# Appendix: A wrong use of eigenstate thermalisation across symmetry sectors, and its repair

The attempt in Section 2 is **wrong**: it tests the eigenstate thermalisation ansatz on two symmetry sectors pooled together and underestimates the variance of temporal fluctuations by a factor close to 2.

## 1. Model and premises

An open Ising chain in transverse and longitudinal fields serves as a model of a CoNb$_2$O$_6$ chain. Its parameters are assumed, so all results are the model's. Set $\hbar=k_B=1$ and take the Ising coupling as the unit of energy. For an even number $L$ of spins with Pauli matrices $X_j,Y_j,Z_j$, the Hamiltonian and the observable are

$$H=-\sum_{j=1}^{L-1}Z_jZ_{j+1}-h\sum_{j=1}^{L}X_j-g\sum_{j=1}^{L}Z_j,\qquad A=\frac1L\sum_{j=1}^{L}Z_j .$$

There are $D=2^L$ eigenstates $|n\rangle$, chosen real. Their energies $E_n$ and the gaps $E_m-E_n$ with $m\ne n$ are assumed nondegenerate. The initial state $|\psi\rangle$ has every $Y_j=+1$, and $p_n=|\langle n|\psi\rangle|^2$. An infinite-time average removes all oscillating terms, so the mean and the temporal variance of $\langle A(t)\rangle$ are

$$\bar A=\sum_n p_nA_{nn},\qquad \delta^2=\sum_{m\ne n}p_mp_nA_{mn}^2 . \tag{1}$$

Distinct Pauli strings are orthogonal under the trace. Hence $\mathrm{Tr}\,H=\mathrm{Tr}\,A=0$ and

$$\frac{\mathrm{Tr}\,A^2}{D}=\frac1L,\qquad \frac{\mathrm{Tr}\,AH}{D}=-g,\qquad \frac{\mathrm{Tr}\,H^2}{D}=\Delta^2=L-1+L(h^2+g^2). \tag{2}$$

Acting on $|\psi\rangle$, each bond flips two spins with unit amplitude, and the fields flip one spin with squared modulus $h^2+g^2$. The state therefore also has mean energy zero and energy variance $\Delta^2$.

Let $\rho(E)=e^{S(E)}$ be the smoothed density of all levels. We assume that the smoothed energy distribution of the state is $p(E)=\rho(E)/D$, which has these two moments, and we replace sums over levels by integrals.

## 2. The attempt (wrong)

Order all $D$ eigenstates by energy alone and write

$$A_{mn}=\mathcal A(E)\,\delta_{mn}+e^{-S(E)/2}f(E,\omega)R_{mn}\qquad\text{(wrong)}. \tag{3}$$

Here $E=(E_m+E_n)/2$ and $\omega=E_m-E_n$. The functions $\mathcal A$ and $f$ are smooth and real, and $f$ is even in $\omega$. The $R_{mn}=R_{nm}$ are Gaussian variables of zero mean, independent of the $p_n$, with unit variance off the diagonal. Their contribution to diagonal elements is dropped throughout. Fix $f$ by averaging $A_{mn}^2$ over all pairs in a bin of $(E,\omega)$.

Assume that $\mathcal A$ is linear for this observable. Equation (2) then gives $\mathcal A=-gE/\Delta^2$, so the diagonal contributes $g^2/\Delta^2$ to $\mathrm{Tr}\,A^2/D$. The off-diagonal weight is the remainder,

$$W=\frac1D\iint dE_m\,dE_n\,\rho(E_m)\rho(E_n)\,e^{-S(E)}f^2=\frac1L-\frac{g^2}{\Delta^2}. \tag{4}$$

Inserting (3) into (1) with $p=\rho/D$ produces the same integral:

$$\delta^2_{\rm pool}=\iint dE_m\,dE_n\,p(E_m)p(E_n)\,e^{-S(E)}f^2=\frac WD\qquad\text{(wrong)}. \tag{5}$$

## 3. The symptom

A Gaussian variable vanishes with probability zero, yet half of the off-diagonal elements of $A$ are forced to vanish. The reflection $P:j\to L+1-j$ commutes with $H$ and $A$. Each eigenstate thus has a parity $q=\pm1$, and $A_{mn}=q_mq_nA_{mn}$ is zero between opposite parities.

The trace of $P$ counts the $2^{L/2}$ palindromic configurations of the $Z_j$. With $\epsilon=2^{-L/2}$, the sector dimensions are

$$D_\pm=w_\pm D,\qquad w_\pm=\tfrac12(1\pm\epsilon).$$

Since $\epsilon^2=1/D$, the fraction of off-diagonal elements joining opposite parities is $2D_+D_-/[D(D-1)]=1/2$.

A sum rule exposes the same fault. On palindromes $A=(2/L)\sum_{j\le L/2}Z_j$, so $\mathrm{Tr}\,PA^2=2\epsilon D/L$. Without any ansatz, the weight per state in the even block is

$$Q=\frac1{D_+}\sum_{m,n\ \rm even}A_{mn}^2=\frac{\mathrm{Tr}[(1+P)A^2]}{2D_+}=\frac{1+2\epsilon}{(1+\epsilon)L}. \tag{6}$$

Assume from here on that sector $q$ has the level density $w_q\rho(E)$. Summing (3) over the even block then gives

$$Q_{\rm pool}=\frac{g^2}{\Delta^2}+w_+W ,$$

which falls short of $1/L$ by $w_-W$, whereas (6) exceeds $1/L$.

## 4. The faulty line

The fault is Eq. (3), which assigns one variance to all pairs in a bin, whatever their parities. Because $P|\psi\rangle=|\psi\rangle$, the $p_n$ vanish on odd levels, and Eq. (1) samples the even block alone. Equation (5) replaces the elements of that block by a mean square diluted with zeros that the state never samples.

## 5. The mended derivation

Take $P$ as the one symmetry to be resolved, and assume that both sectors share $\mathcal A$ and $f$. The ansatz holds within each sector, with that sector's entropy:

$$A_{mn}=\delta_{q_mq_n}\left[\mathcal A(E)\,\delta_{mn}+e^{-S_q(E)/2}f(E,\omega)R_{mn}\right],\qquad S_q=S+\ln w_q . \tag{7}$$

**Pooled moments.** A fraction $w_q^2$ of the pairs in a bin lies in block $q$, so

$$\langle A_{mn}^2\rangle=\sum_q w_q^2\,\frac{f^2}{w_q\rho}=\frac{f^2}{\rho},\qquad \langle A_{mn}^4\rangle=\sum_q w_q^2\,\frac{3f^4}{(w_q\rho)^2}=\frac{6f^4}{\rho^2}.$$

The pooled fit therefore returns the correct $f$, and Eq. (4) survives. The kurtosis $\langle A_{mn}^4\rangle/\langle A_{mn}^2\rangle^2$ is 6 in the pooled bin and 3 within a sector. Summing (7) over the even block gives $Q=g^2/\Delta^2+W=1/L$, which agrees with (6) up to relative order $\epsilon$.

**Long-time average.** For any smooth $\mathcal A$, expansion to second order about the mean energy $E_0$ of the state gives $\bar A=\mathcal A(E_0)+\tfrac12\mathcal A''(E_0)\Delta^2$. A microcanonical ensemble in the same sector, with mean $E_0$ and variance $\Delta_{\rm mc}^2$, obeys the same expansion. To this order,

$$\bar A-A_{\rm mc}=\tfrac12\mathcal A''(E_0)\left(\Delta^2-\Delta_{\rm mc}^2\right). \tag{8}$$

For the linear $\mathcal A$ and $E_0=0$ of the model, both averages vanish.

**Temporal fluctuations.** Inserting (7) into (1) gives

$$\delta^2=\iint dE_m\,dE_n\,p(E_m)p(E_n)\,e^{-S_+(E)}f^2=\frac{W}{D_+}. \tag{9}$$

The variance scales as $e^{-S_+}$, with the entropy of the occupied sector.

**Detailed balance.** For one eigenstate of parity $q$, define

$$C(\omega)=\int dt\,e^{i\omega t}\left[\langle n|A(t)A|n\rangle-A_{nn}^2\right]=2\pi\sum_{m\ne n}A_{mn}^2\,\delta(\omega-E_m+E_n).$$

The accessible final states have density $e^{S_q(E_n+\omega)}$, so after smoothing

$$C(\omega)=2\pi\,e^{S_q(E_n+\omega)-S_q(E_n+\omega/2)}f(E_n+\omega/2,\omega)^2 .$$

Take $S_q$ linear across the interval $\omega$, with slope $\beta=S'(E_n)$, and $f$ constant in its first argument across that interval. Then

$$C(\omega)=2\pi\,e^{\beta\omega/2}f(E_n,\omega)^2,\qquad C(-\omega)=e^{-\beta\omega}C(\omega). \tag{10}$$

The second relation, which follows because $f$ is even in $\omega$, is the Kubo–Martin–Schwinger (KMS) condition.

For a weak perturbation $-F(t)A$, the Kubo formula gives the dissipative response $\chi''(\omega)=[C(\omega)-C(-\omega)]/2=2\pi f^2\sinh(\beta\omega/2)$. The fluctuation–dissipation theorem follows:

$$\tfrac12\left[C(\omega)+C(-\omega)\right]=\coth(\beta\omega/2)\,\chi''(\omega). \tag{11}$$

The constant $\ln w_q$ cancels in the exponent of $C$ and does not enter (8). The faulty ansatz thus yields (8), (10) and (11) as well, and checking them cannot reveal the slip.

## 6. Size of the error

Take $L=$ 20 spins and the assumed fields $h=$ 0.9 and $g=$ 0.8. Then $\Delta^2=$ 48, $W=$ 0.0367 and $w_+=$ 0.5005. The sum rule (6) requires $Q=$ 0.05005.

| Quantity | Pooled ansatz (wrong) | Sector ansatz |
|---|---|---|
| Dimension in the variance | 1048576 | 524800 |
| Even-block weight $Q$ | 0.03168 | 0.05000 |
| Temporal variance $\delta^2$ | 3.50 × 10⁻⁸ | 6.99 × 10⁻⁸ |
| Fluctuation amplitude $\delta$ | 1.87 × 10⁻⁴ | 2.64 × 10⁻⁴ |

The ratio of (9) to (5) is

$$\frac{\delta^2}{\delta^2_{\rm pool}}=\frac1{w_+}=\frac{2}{1+2^{-L/2}},$$

which is 1.998 here. The attempt overstates the relevant entropy by $-\ln w_+=$ 0.692 and makes the fluctuation amplitude 29.3 percent too small. The ratio is independent of $h$ and $g$ and tends to 2 as $L\to\infty$, so a longer chain does not remove the error.

The pooled curve stays far below the exact sum rule (6) at every length, whereas the gap between the sum rule and the sector ansatz closes as $2^{-L/2}$. Plotted is the scaled even-block weight $LQ$ against $L$ at $h=$ 0.9 and $g=$ 0.8, with lines drawn continuously through the even lengths. At $L=$ 20 the pooled ansatz misses 37 percent of the exact weight, and the sector ansatz only 0.1 percent.

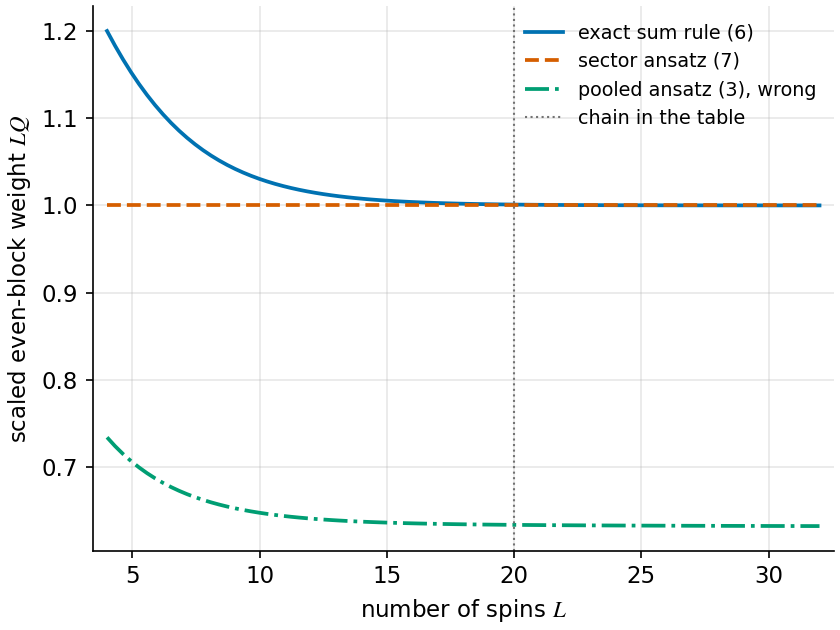

